\textbf{Student:} I want the flux of sputtered neutrals on the sidewall of a via. Before any formula appears, what exactly is being assumed?

\textbf{Lecturer:} Five premises.
\begin{enumerate}
\item The via is a circular cylinder of diameter $d$. Its mouth is the disc in the plane $z=0$, and $z$ is the depth below the mouth.
\item Neutral atoms cross the mouth at a rate $J$ per unit area, the same at every point of the disc, with a cosine distribution of directions.
\item Inside the via each atom flies in a straight line, without collisions.
\item Sticking is unity: an atom stays where it first lands.
\item The deposited film is so thin that the cylinder keeps its shape in the calculation.
\end{enumerate}
We want $f(z)$, the number of atoms landing per unit time and unit area of wall at depth $z$. By premise 4 no atom is re-emitted, so the direct flux from the mouth is the whole neutral flux on the wall.

\textbf{Student:} ``Cosine distribution'' needs a formula. Per unit of which area, and with what normalisation?

\textbf{Lecturer:} Take a mouth element $dA$ and a narrow cone of directions $d\omega$ at angle $\theta$ to the downward axis. The rate through $dA$ into that cone is
\begin{equation}
dN=\frac{J}{\pi}\cos\theta\,dA\,d\omega .
\label{eq:cosine}
\end{equation}
The area is that of the mouth itself. The factor $1/\pi$ follows from summing over the downward hemisphere:
\begin{equation}
\frac{J}{\pi}\int_0^{2\pi}\!d\varphi\int_0^{\pi/2}\cos\theta\,\sin\theta\,d\theta
=\frac{J}{\pi}\,2\pi\,\frac12=J .
\end{equation}

\textbf{Student:} Now put in the wall. I expect a second cosine, and I suspect you of counting the same one twice.

\textbf{Lecturer:} They belong to two different surfaces. Let $M$ be a point of the mouth, $P$ a point of the wall at depth $z$, and $s$ their distance. A wall element $dS$ at $P$ fills, as seen from $M$, the solid angle
\begin{equation}
d\omega=\frac{\cos\beta\,dS}{s^2},
\end{equation}
where $\beta$ is the angle between the line $PM$ and the inward normal of the wall. So $\cos\theta$ describes emission through the mouth, and $\cos\beta$ describes the tilt of the receiving wall. Insert this in (\ref{eq:cosine}), divide by $dS$ and sum over the mouth:
\begin{equation}
f(z)=\frac{J}{\pi}\int_{\rm mouth}\frac{\cos\theta\,\cos\beta}{s^2}\,dA .
\label{eq:start}
\end{equation}

\textbf{Student:} You summed over the whole mouth. Couldn't the curved wall hide part of it from $P$?

\textbf{Lecturer:} A solid circular cylinder is a convex body, so the straight segment between any two of its points stays inside it. Both $M$ and $P$ belong to that body. Hence every point of the mouth is visible from $P$, and the integral covers the full disc.

\textbf{Student:} Then I would put polar coordinates at the centre of the disc, and get an unpleasant denominator.

\textbf{Lecturer:} Put them at the rim instead. Let $Q$ be the rim point vertically above $P$. Describe $M$ by its distance $r$ from $Q$ and by the angle $\psi$ between $QM$ and the diameter through $Q$. The vertical distance from $P$ to $M$ is $z$ and the horizontal distance is $r$, so
\begin{equation}
s^2=r^2+z^2,\qquad \cos\theta=\frac{z}{s}.
\end{equation}
The inward normal at $P$ is parallel to the diameter through $Q$. The component of $PM$ along it is $r\cos\psi$, which gives
\begin{equation}
\cos\beta=\frac{r\cos\psi}{s}.
\end{equation}
With $dA=r\,dr\,d\psi$, equation (\ref{eq:start}) becomes
\begin{equation}
\frac{f}{J}=\frac{z}{\pi}\iint\frac{r^2\cos\psi}{(r^2+z^2)^2}\,d\psi\,dr .
\label{eq:polar}
\end{equation}

\textbf{Student:} The denominator has lost its angle, I grant that. But the limits must have become worse.

\textbf{Lecturer:} They are mild. By Thales' theorem, a chord from $Q$ at angle $\psi$ to the diameter has length $d\cos\psi$. The disc is therefore the region $r\le d\cos\psi$. At fixed $r$ between $0$ and $d$ this means $|\psi|\le\arccos(r/d)$, and the angular integral is
\begin{equation}
\int_{-\arccos(r/d)}^{\arccos(r/d)}\cos\psi\,d\psi
=2\sin\!\left(\arccos\frac rd\right)=2\sqrt{1-\frac{r^2}{d^2}} .
\end{equation}
Now measure lengths in diameters, $t=r/d$ and $x=z/d$, and write $f=J\,F(x)$. All powers of $d$ cancel:
\begin{equation}
F(x)=\frac{2x}{\pi}\int_0^1\frac{t^2\sqrt{1-t^2}}{(t^2+x^2)^2}\,dt ,\qquad x>0 .
\label{eq:single}
\end{equation}

\textbf{Student:} A squared denominator and a square root. Do you look that up?

\textbf{Lecturer:} We reduce it to a simpler integral,
\begin{equation}
K(x)=\int_0^1\frac{\sqrt{1-t^2}}{t^2+x^2}\,dt .
\end{equation}
Substitute $t=\sin\alpha$, and then use $\cos^2\alpha=(1+x^2)-(\sin^2\alpha+x^2)$:
\begin{equation}
K(x)=\int_0^{\pi/2}\frac{\cos^2\alpha}{\sin^2\alpha+x^2}\,d\alpha
=(1+x^2)\int_0^{\pi/2}\frac{d\alpha}{\sin^2\alpha+x^2}-\frac{\pi}{2}.
\end{equation}
In the remaining integral set $u=\tan\alpha$, so that $\sin^2\alpha=u^2/(1+u^2)$ and $d\alpha=du/(1+u^2)$:
\begin{equation}
\int_0^{\pi/2}\frac{d\alpha}{\sin^2\alpha+x^2}
=\int_0^\infty\frac{du}{x^2+(1+x^2)u^2}
=\frac{\pi}{2x\sqrt{1+x^2}} .
\end{equation}
Therefore
\begin{equation}
K(x)=\frac{\pi}{2}\left(\frac{\sqrt{1+x^2}}{x}-1\right).
\label{eq:K}
\end{equation}

\textbf{Student:} That has the first power of the denominator. We need the second.

\textbf{Lecturer:} A derivative supplies it. For $x>0$ the integrand and its $x$-derivative are continuous on $0\le t\le1$, so we may differentiate under the integral sign:
\begin{equation}
K'(x)=-2x\int_0^1\frac{\sqrt{1-t^2}}{(t^2+x^2)^2}\,dt .
\end{equation}
Write $t^2=(t^2+x^2)-x^2$ in the numerator of (\ref{eq:single}). The integral there splits into
\begin{equation}
\int_0^1\frac{t^2\sqrt{1-t^2}}{(t^2+x^2)^2}\,dt
=K(x)+\frac{x}{2}K'(x).
\end{equation}
Differentiating (\ref{eq:K}) gives
\begin{equation}
K'(x)=\frac{\pi}{2}\left(\frac{1}{\sqrt{1+x^2}}-\frac{\sqrt{1+x^2}}{x^2}\right)
=-\frac{\pi}{2x^2\sqrt{1+x^2}} .
\end{equation}
Collecting the pieces,
\begin{equation}
F(x)=\frac{2x}{\pi}\left(K+\frac x2K'\right)
=\sqrt{1+x^2}-x-\frac{1}{2\sqrt{1+x^2}} .
\end{equation}
Over a common denominator this is the flux law:
\begin{equation}
f(z)=J\left[\frac{x^2+\frac12}{\sqrt{x^2+1}}-x\right],\qquad x=\frac zd .
\label{eq:law}
\end{equation}

\textbf{Student:} I have an objection at the top of the wall. Equation (\ref{eq:single}) carries a factor $x$ in front. Shouldn't the flux vanish as $x\to0$?

\textbf{Lecturer:} The integral behind that factor diverges as $x\to0$, so the prefactor alone decides nothing. The closed form (\ref{eq:law}) settles it: its limit is
\begin{equation}
f(0^+)=\frac J2 .
\end{equation}
Since $F\to1/2$, the integral must grow as $\pi/(4x)$, which compensates the prefactor.

Geometry gives the same value. Immediately below the rim, the mouth fills the upper half of the hemisphere that the wall point faces. Every direction in that half brings $J/\pi$ per unit solid angle and unit area normal to the flight. The integral of $\cos\beta$ over a full hemisphere is $\pi$, and by symmetry over the upper half it is $\pi/2$. The product is $J/2$.

\textbf{Student:} And at the other end? In (\ref{eq:law}) two large terms nearly cancel. I don't see a cubic.

\textbf{Lecturer:} Remove the cancellation. Put $A=x^2+\frac12$ and $B=x\sqrt{x^2+1}$, so that $F=(A-B)/\sqrt{x^2+1}$. Then
\begin{equation}
A^2-B^2=\left(x^4+x^2+\tfrac14\right)-\left(x^4+x^2\right)=\frac14 ,
\end{equation}
and $A-B=(A^2-B^2)/(A+B)$ yields
\begin{equation}
F(x)=\frac{1}{4\sqrt{x^2+1}\,\left(x^2+\frac12+x\sqrt{x^2+1}\right)} .
\label{eq:rational}
\end{equation}
Both factors in the denominator increase with $x$, so the flux falls steadily with depth. For large $x$ the first factor tends to $x$ and the bracket to $2x^2$, in the sense that the ratios tend to one. Hence
\begin{equation}
f(z)\sim\frac{J}{8x^3}=\frac{J\,d^3}{8z^3},\qquad \frac zd\to\infty .
\label{eq:cubic}
\end{equation}

\textbf{Student:} I still want to protest. Seen from far below, the mouth shrinks in solid angle as $1/z^2$. Where does the third power come from?

\textbf{Lecturer:} From the tilt of the wall. Far down, $\cos\theta\to1$ and $s\to z$, while $\cos\beta\to r\cos\psi/z$. The last factor contributes another $1/z$. Equation (\ref{eq:start}) then reads, to leading order,
\begin{equation}
f\sim\frac{J}{\pi z^3}\int_{\rm mouth}r\cos\psi\,dA
=\frac{J}{\pi z^3}\cdot\frac{\pi d^2}{4}\cdot\frac d2
=\frac{J\,d^3}{8z^3}.
\end{equation}
Here $r\cos\psi$ is the distance from $Q$ measured along the diameter, and its average over the disc is the distance $d/2$ to the centre. This count also reproduces the factor $1/8$.

\textbf{Student:} A common error could sit in both calculations, since both begin with (\ref{eq:start}). Is there a check that doesn't?

\textbf{Lecturer:} Count atoms. A wall ring of height $dz$ has area $\pi d\,dz$, so the wall from the mouth down to $z=Xd$ collects the rate $\pi d^2J\int_0^XF\,dx$. An antiderivative of $F$ is $\frac12\left(x\sqrt{x^2+1}-x^2\right)$, because
\begin{equation}
\frac{d}{dx}\,\frac{x\sqrt{x^2+1}}{2}=\frac{2x^2+1}{2\sqrt{x^2+1}}=\frac{x^2+\frac12}{\sqrt{x^2+1}} .
\end{equation}
Divide by the rate $\pi d^2J/4$ at which atoms enter. The share caught by the wall is
\begin{equation}
w(X)=2X\left(\sqrt{X^2+1}-X\right)=\frac{2X}{\sqrt{X^2+1}+X}.
\end{equation}
It tends to one as $X\to\infty$. That is what conservation demands: in a cylinder without a floor, every atom that isn't moving parallel to the axis meets the wall, and the parallel direction has zero solid angle. A wrong overall factor in $F$ would spoil this balance.

\textbf{Student:} Good. But my via has a finite depth. How far down must I go before I may use the cubic law?

\textbf{Lecturer:} Equation (\ref{eq:rational}) gives bounds. First, $\sqrt{x^2+1}>x$ makes its denominator larger than $4x\cdot2x^2$, so $8x^3F<1$ at every depth. For the other side put $y=1/x^2$. Then
\begin{equation}
8x^3F=\frac{2}{\sqrt{1+y}\,\left(1+\frac y2+\sqrt{1+y}\right)} .
\end{equation}
Since $\sqrt{1+y}<1+y/2$, the denominator is smaller than $2(1+y/2)^2$. Together,
\begin{equation}
\left(1+\frac{1}{2x^2}\right)^{-2}<\;8x^3F(x)\;<1 .
\label{eq:bounds}
\end{equation}
Thus the cubic law overestimates the flux at every finite depth, and the lower bound tells you by how much at most.

The cubic law lies far above the full flux law near the mouth, and the two draw together with depth. Both are plotted as $f/J$ against $z/d$ on logarithmic axes, so the curves serve for any mouth flux and any via diameter. Towards the mouth the full law levels off, while the cubic law keeps climbing.

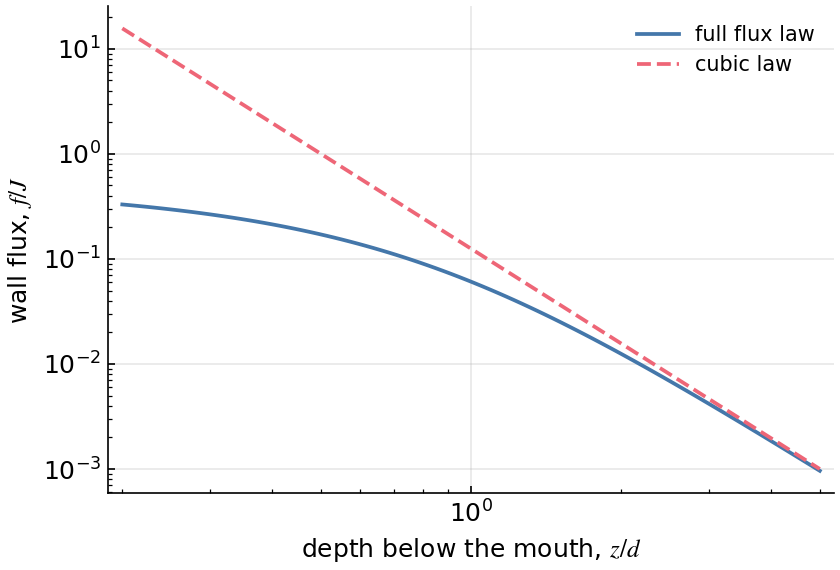

\textbf{Student:} My film is tungsten--titanium. Two kinds of atom arrive, and you have one $J$.

\textbf{Lecturer:} Give each metal $i$ its own mouth flux $J_i$ and assume that both obey the five premises. Nothing in $F$ depends on mass or species, so $f_i(z)=J_iF(z/d)$. The ratio of the two wall fluxes equals the ratio at the mouth, and the composition is the same at all depths.

For thickness, assume also that the flat field around the via receives the same $J_i$ with unit sticking, and that an atom of species $i$ adds the same film volume $v_i$ on field and wall. The growth rates are $\sum_iv_iJ_i$ on the field and $F\sum_iv_iJ_i$ on the wall. After equal times,
\begin{equation}
h_{\rm wall}(z)=F\!\left(\frac zd\right)h_{\rm field}.
\label{eq:thickness}
\end{equation}

\textbf{Student:} Then let's use it. My via is 30~$\mu$m wide and 60~$\mu$m deep, and I want 5~nm of tungsten--titanium at the foot of the wall. How much must I deposit on the field?

\textbf{Lecturer:} The flux falls with depth, so the foot is the thinnest place on the sidewall. There $x=L/d=2$, with $L$ the via depth, and (\ref{eq:law}) gives
\begin{equation}
F=\frac{x^2+\frac12}{\sqrt{x^2+1}}-x=0.01246 .
\end{equation}
By (\ref{eq:thickness}) the field film must be
\begin{equation}
h_{\rm field}=\frac{h_{\rm wall}}{F}=401\ \mathrm{nm}.
\end{equation}
This is less than one fiftieth of the via diameter, and the model neglects it in the geometry by premise 5.

\textbf{Student:} With the cubic law I would have found $8x^3h_{\rm wall}=320$~nm. Cheaper.

\textbf{Lecturer:} And too thin. That field film leaves 3.99~nm at the foot instead of 5~nm. At this depth the cubic law gives 1.25 times the flux of the full law, consistent with the upper limit $\left(1+1/(2x^2)\right)^2=1.27$ from (\ref{eq:bounds}). For this via, the model therefore calls for 401~nm on the field.